Dear colleague,

The rate at which antimony can leave a silicon melt in vacuum has a ceiling fixed by equilibrium quantities and by the mass of the atom. The ceiling follows from a balance of the melt against its vapour, and it follows separately from the equations of motion of the atoms.

## Conventions and the result

Take a melt of uniform temperature $T$ with a flat surface, and let the $z$ axis point out of the liquid. The melt holds $n$ atoms per unit volume. Let $c$ be the number of impurity atoms per unit volume in the liquid just beneath the surface, below any adsorbed layer, so that the mole fraction there is $x=c/n$. By dilute I mean that the impurity atoms do not interact with one another, so that their rate of escape is proportional to $c$.

The impurity leaves as single atoms of mass $m$, and by vacuum I mean that no atom that has left comes back. If $J$ atoms leave per unit area and time, the surface transfer coefficient $e$ is defined by

$$J=e\,c. \tag{1}$$

It has the dimension of a velocity. I write exponentials as $\exp$ and put $\beta=1/k_BT$, with $k_B$ the Boltzmann constant.

The reference state is the pure liquid impurity at the same temperature, under its own saturated vapour, with chemical potential $\mu_0$ per atom. The Raoult activity coefficient $f$ is defined through the chemical potential of the impurity in the melt,

$$\mu=\mu_0+k_BT\ln(fx), \tag{2}$$

and is taken at its dilute limit, where it does not depend on $x$. I treat the saturated vapour of the pure liquid as an ideal gas and write $p_0$ for the **partial pressure of single atoms** in it. If that vapour also contains molecules, $p_0$ is less than the total vapour pressure. With these definitions the result is

$$e\le e_{\max}=\frac{f\,p_0}{n\sqrt{2\pi m k_BT}}. \tag{3}$$

## First derivation: balance against the vapour

**The equilibrium pressure.** Imagine that you close the space above the melt, hold its walls at $T$ and wait for equilibrium. The single impurity atoms in that space form an ideal gas of partial pressure $p$. The chemical potential of an ideal gas varies as $k_BT\ln p$, and at $p=p_0$ it equals $\mu_0$, because at that pressure the gas coexists with the pure liquid. Hence

$$\mu_{\rm gas}=\mu_0+k_BT\ln\frac{p}{p_0}.$$

Equilibrium with the melt requires $\mu_{\rm gas}=\mu$. Comparison with (2) gives

$$p_{\rm eq}=f\,x\,p_0=\frac{f\,p_0}{n}\,c. \tag{4}$$

**The arriving flux.** The gas has the number density $p_{\rm eq}/k_BT$, and the velocity component $v$ normal to the surface has the Maxwell distribution

$$\varphi(v)=\sqrt{\frac{m}{2\pi k_BT}}\,\exp\left(-\frac{mv^2}{2k_BT}\right).$$

Atoms that approach with normal speed $v$ reach the surface within a time $dt$ if they start within a distance $v\,dt$ of it. The number arriving per unit area and time is therefore

$$\Phi=\frac{p_{\rm eq}}{k_BT}\int_0^\infty v\,\varphi(v)\,dv=\frac{p_{\rm eq}}{k_BT}\sqrt{\frac{k_BT}{2\pi m}}=\frac{p_{\rm eq}}{\sqrt{2\pi m k_BT}}. \tag{5}$$

**The balance.** An arriving atom is either thrown back into the gas or taken up by the melt. Let $s(v)$ be the probability of uptake, averaged over the sideways velocity and over the states of the surface. The fraction of the arriving flux that is taken up is the sticking coefficient

$$\alpha=\frac{\int_0^\infty s(v)\,v\,\varphi(v)\,dv}{\int_0^\infty v\,\varphi(v)\,dv}. \tag{6}$$

This is an average of a probability with a positive weight, so $0\le\alpha\le1$.

The Maxwell distribution is even in $v$, so in equilibrium the flux of single atoms moving away from the surface is also $\Phi$. That flux has two parts: the atoms thrown back, which contribute $(1-\alpha)\Phi$, and the atoms emitted by the melt, which contribute $J_{\rm eq}$. From $\Phi=(1-\alpha)\Phi+J_{\rm eq}$ we obtain

$$J_{\rm eq}=\alpha\,\Phi. \tag{7}$$

**Removal of the vapour.** Now pump the vapour away while keeping $T$ and $c$ fixed. I take as a premise that the chemical potential and the emission of the melt are determined by its own state and do not change when the gas above it is removed. The flux into vacuum is then $J=J_{\rm eq}$. Inserting (4) and (5) into (7) and dividing by $c$ gives

$$e=\alpha\,\frac{f\,p_0}{n\sqrt{2\pi m k_BT}}. \tag{8}$$

Since $\alpha\le1$, this proves (3). It also shows that the ceiling is reached when the melt takes up every atom that arrives from an equilibrium vapour.

**Why the pressure is that of single atoms.** A molecule of $j$ impurity atoms in equilibrium with the melt has the chemical potential $j\mu$. By the argument that led to (4), its partial pressure is $(fx)^jp_{0j}$, where $p_{0j}$ is its partial pressure over the pure liquid. It has the mass $jm$ and carries $j$ atoms, so the same balance limits the flux of atoms in this form to $j(fx)^jp_{0j}/\sqrt{2\pi jmk_BT}$. The ratio of this limit to the single-atom limit $e_{\max}c$ is

$$R_j=\sqrt{j}\,(fx)^{j-1}\,\frac{p_{0j}}{p_0}. \tag{9}$$

For $j\ge2$ the ratio tends to zero with $x$, however large the share of molecules over the pure liquid may be. If you put the total vapour pressure in place of $p_0$, inequality (3) stays true but becomes looser.

## Second derivation: a bound in phase space

**The mechanical system.** Here I start from an empty space above the melt and treat the atoms as classical point particles. Since the impurity atoms do not interact with one another, it suffices to follow one of them together with the host and to scale the distribution by their number. The Hamiltonian is

$$H=\frac{\mathbf q^2}{2m}+H_h+u(\mathbf r,\mathbf R).$$

The impurity has position $\mathbf r$ and momentum $\mathbf q$, the host has the energy $H_h$ and the coordinates $\mathbf R$, and $u$ is their interaction, which I take to have a finite range. The system is periodic sideways and rests on a reflecting floor. A lid above the surface reflects host atoms and lets the impurity pass. Consequently there is a height $z_1$ above which $u$ vanishes.

Define the potential of mean force $w(z)$ by an average over the canonical distribution of the host without the impurity:

$$\exp[-\beta w(z)]=\big\langle\exp[-\beta u(\mathbf r,\mathbf R)]\big\rangle_h .$$

For $z\ge z_1$ we have $w=0$. In the uniform interior of the liquid $w$ has a constant value, which I call $-W$. Thus $W$ is the reversible work needed to carry the atom from the interior into the vacuum.

**A comparison distribution.** Let $X$ denote a point in the phase space of the whole system, and let $F_{\rm eq}(X)=C\exp(-\beta H)$, with $C$ chosen to give the concentration $c$ in the interior. Integration over the host variables produces the factor $\exp[-\beta w(z)]$, and integration over the sideways momenta of the impurity produces a constant. What remains is a density per unit volume and per unit normal momentum $q$:

$$g_{\rm eq}(z,q)=c\,\exp\{-\beta[w(z)+W]\}\,\frac{\exp(-\beta q^2/2m)}{\sqrt{2\pi m k_BT}}. \tag{10}$$

The last factor integrates to one over $q$, and the exponential before it equals one in the interior, which fixes the normalisation.

**The inequality at later times.** At $t=0$ let the actual distribution $F$ equal $F_{\rm eq}$ when the impurity is below $z_1$, and let it be zero when the impurity is above. Then $0\le F\le F_{\rm eq}$ throughout phase space at the start. By Liouville's theorem $F$ is constant along each trajectory of a Hamiltonian system. The function $F_{\rm eq}$ is also constant along each trajectory, because $H$ is conserved. If $X_0$ is the starting point of the trajectory that reaches $X$ at time $t$, it follows that

$$0\le F(X,t)=F(X_0,0)\le F_{\rm eq}(X_0)=F_{\rm eq}(X).$$

Integration over the same variables as before preserves both inequalities, so the actual reduced density obeys $0\le g(z,q,t)\le g_{\rm eq}(z,q)$. All collisions with the host are contained in $H$, and this statement includes their effect.

**The flux through a plane.** The net outward flux at height $z$ is the integral of $(q/m)\,g$ over all $q$. Leaving out the negative momenta cannot lower it, and replacing $g$ by $g_{\rm eq}$ for the positive momenta cannot lower it either:

$$J(z,t)\le\int_0^\infty\frac{q}{m}\,g_{\rm eq}(z,q)\,dq .$$

With $\int_0^\infty(q/m)\exp(-\beta q^2/2m)\,dq=k_BT$, equation (10) gives

$$J(z,t)\le c\,\sqrt{\frac{k_BT}{2\pi m}}\,\exp\{-\beta[w(z)+W]\}. \tag{11}$$

I take as a premise that the flux settles to a steady value $J$, the same at every plane of the surface region, before the concentration $c$ beneath that region has changed. We are then free to choose the plane. At $z=z_1$, where $w=0$, division by $c$ yields

$$e\le\sqrt{\frac{k_BT}{2\pi m}}\,\exp(-\beta W). \tag{12}$$

**From the work $W$ to the activity coefficient.** Put $N$ impurity atoms into a volume $V$ of the interior. Each contributes to the partition function a factor $V\exp(\beta W)$ from its position and a factor $\Lambda^{-3}$ from its momentum, where $\Lambda=h/\sqrt{2\pi mk_BT}$ and $h$ is Planck's constant. With $Z_h$ the partition function of the host,

$$Z_N=\frac{Z_h}{N!}\left[\frac{V\exp(\beta W)}{\Lambda^3}\right]^N .$$

The chemical potential is the free energy added with the last atom. With $c=N/V$ it is

$$\mu=-k_BT\ln\frac{Z_N}{Z_{N-1}}=k_BT\ln(c\Lambda^3)-W .$$

The same count with $W=0$ describes an ideal gas of single atoms. At the density $p_0/k_BT$ that gas coexists with the pure liquid, so

$$\mu_0=k_BT\ln\frac{p_0\Lambda^3}{k_BT}.$$

In the difference $\mu-\mu_0$ the length $\Lambda$ cancels, and definition (2) becomes $fx=c\,k_BT\exp(-\beta W)/p_0$. Using $x=c/n$, we find

$$\exp(-\beta W)=\frac{f\,p_0}{n\,k_BT}. \tag{13}$$

Substitution into (12) gives

$$e\le\frac{f\,p_0}{n\,k_BT}\sqrt{\frac{k_BT}{2\pi m}}=\frac{f\,p_0}{n\sqrt{2\pi mk_BT}},$$

which is (3) again. If $w(z)$ passes through a maximum $w_b>0$ on the way out, placing the plane at that maximum in (11) gives the tighter bound

$$e\le e_{\max}\exp(-\beta w_b). \tag{14}$$

## What each route assumes

**Both routes** assume a flat surface at uniform temperature, a dilute impurity that leaves as single atoms, and no return of atoms that have left. Both refer $e$ to the concentration just beneath the surface. Both take $f$ and $p_0$ relative to the same pure liquid at the temperature of the melt, with an ideal saturated vapour.

**The first route** assumes that the melt can be brought to equilibrium with an ideal vapour of Maxwellian velocities, and that its chemical potential and emission stay the same when this vapour is removed. It uses no model of the liquid, of the forces or of the motion inside the melt. It delivers the equality (8), in which the whole shortfall below the ceiling is the undetermined sticking coefficient.

**The second route** assumes classical, energy-conserving motion with forces of finite range, and a host that is kept from escaping. It also assumes a canonical initial state below $z_1$ and a flux that becomes steady before $c$ changes. It uses neither a sticking probability nor a comparison of the emission with and without vapour. It delivers inequalities, of which (14) contains information on the surface that (3) lacks.

Where both sets of premises hold, (8) and (14) combine to $\alpha\le\exp(-\beta w_b)$. A barrier in the potential of mean force then limits uptake and emission by the same factor.

## A model that reaches the ceiling

Let $w(z)$ act on the atom as a fixed potential without friction. It rises from $-W<0$ to a highest value $w_b\ge0$ and ends at zero outside. Atoms come up from the interior with a Maxwell distribution at density $c$, and atoms that go down into the interior are absorbed there. An atom escapes if its normal speed exceeds $v_b=\sqrt{2(W+w_b)/m}$, so by (13)

$$e=\int_{v_b}^\infty v\,\varphi(v)\,dv=\sqrt{\frac{k_BT}{2\pi m}}\,\exp[-\beta(W+w_b)]=e_{\max}\exp(-\beta w_b).$$

This is (14) with the equality sign. An atom arriving from outside is taken up if $mv^2/2>w_b$ and is thrown back otherwise. Equation (6) then gives $\alpha=\exp(-\beta w_b)$, and (8) returns the same $e$. For $w_b=0$ the model has $e=e_{\max}$, so the numerical factor in (3) cannot be lowered.

## Numbers for a model melt

Take $T=$ 1700 K and the antimony mass $m=$ 121.76 amu. For the melt I assume the round model values $n=$ 5 × 10²⁸ m$^{-3}$, $f=$ 5 and $p_0=$ 1000 Pa. The following results belong to this model and are not measured properties of antimony in silicon.

The velocity $\sqrt{k_BT/2\pi m}$ is 136 m/s. The ratio (13) is 4.26 × 10⁻⁶, which corresponds to $W=$ 1.81 eV. Their product, the velocity times the ratio, is the ceiling

$e_{\max}=$ 0.579 mm/s.

Suppose that the pure liquid also has an assumed partial pressure $p_{02}=$ 50000 Pa of two-atom molecules. At $c=$ 10¹⁸ cm$^{-3}$, equation (9) puts the limit on the flux carried by these molecules at 0.71 % of the single-atom limit. Using the total pressure $p_0+p_{02}$ in (3) would nevertheless raise the bound by a factor of 51.

Now hold a cylindrical zone of radius $r=$ 10 mm at rest, with its side as the free surface and no exchange of impurity with the solid at its ends. Its volume per unit free area is $r/2$. If it is well mixed, (1) gives $(r/2)\,dc/dt=-ec$, and the concentration decays exponentially with the time constant $r/2e$. By (3) this time is at least 8.63 s.

If you instead measure a bulk concentration $c_b$ that is separated from the surface by a flat, steady diffusion layer of thickness $\delta$ and diffusivity $D$, the flux obeys $J=(D/\delta)(c_b-c)=ec$. Eliminating $c$ gives $J=e_{\rm eff}\,c_b$, with

$$\frac1{e_{\rm eff}}=\frac1e+\frac{\delta}{D}\ge\frac1{e_{\max}}+\frac{\delta}{D}. \tag{15}$$

A coefficient referred to the bulk therefore lies below the same ceiling. For the assumed values $D=$ 10⁻⁸ m$^2$/s and $\delta=$ 0.1 mm, equation (15) limits $e_{\rm eff}$ to 0.0853 mm/s, and the decay time $r/2e_{\rm eff}$ is at least 58.6 s. In this model, lowering $e$ from $e_{\max}$ to half that value lowers $e_{\rm eff}$ by 13 %. To obtain the sticking coefficient from such a decay, you must first subtract $\delta/D$ from $1/e_{\rm eff}$ and then divide the resulting $e$ by $e_{\max}$.

The sticking coefficient $\alpha$ is varied in the plot, which shows $e$ from (8) and $e_{\rm eff}$ from (15) for the model melt at $T=$ 1700 K with $\delta=$ 0.1 mm and $D/\delta=$ 0.10 mm/s. The surface and the layer resist equally at $\alpha=$ 0.17, and well below this value $e_{\rm eff}$ follows $e$. Above it $e_{\rm eff}$ bends towards $D/\delta$ while $e$ rises to the ceiling, so a measured decay becomes less sensitive to $\alpha$.

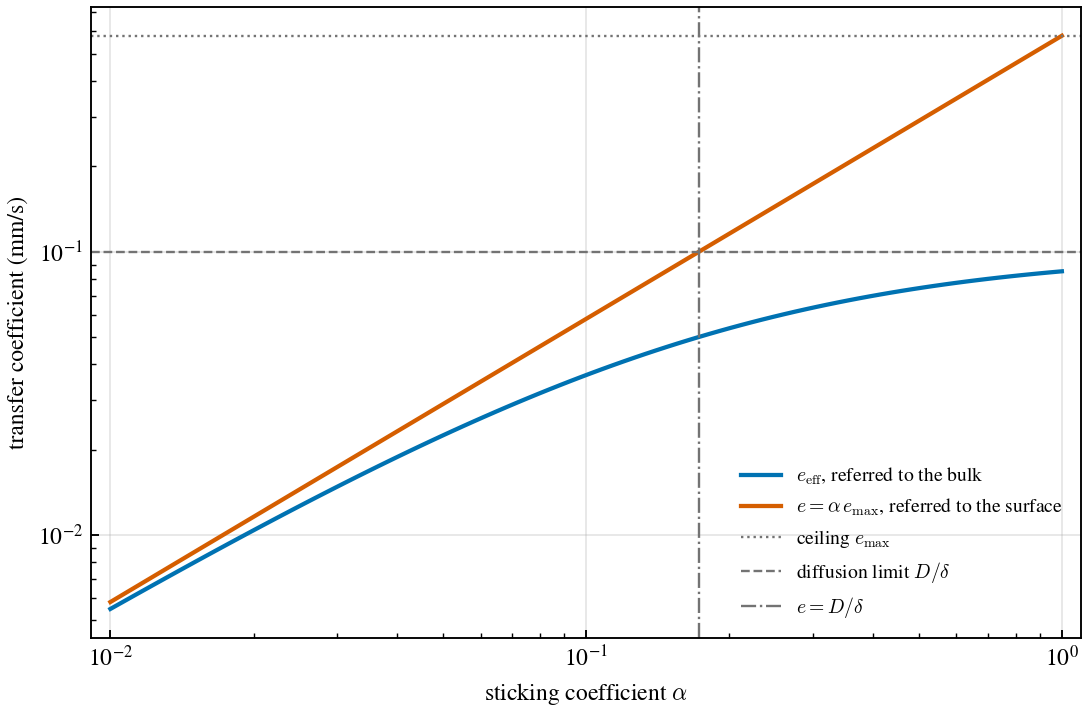

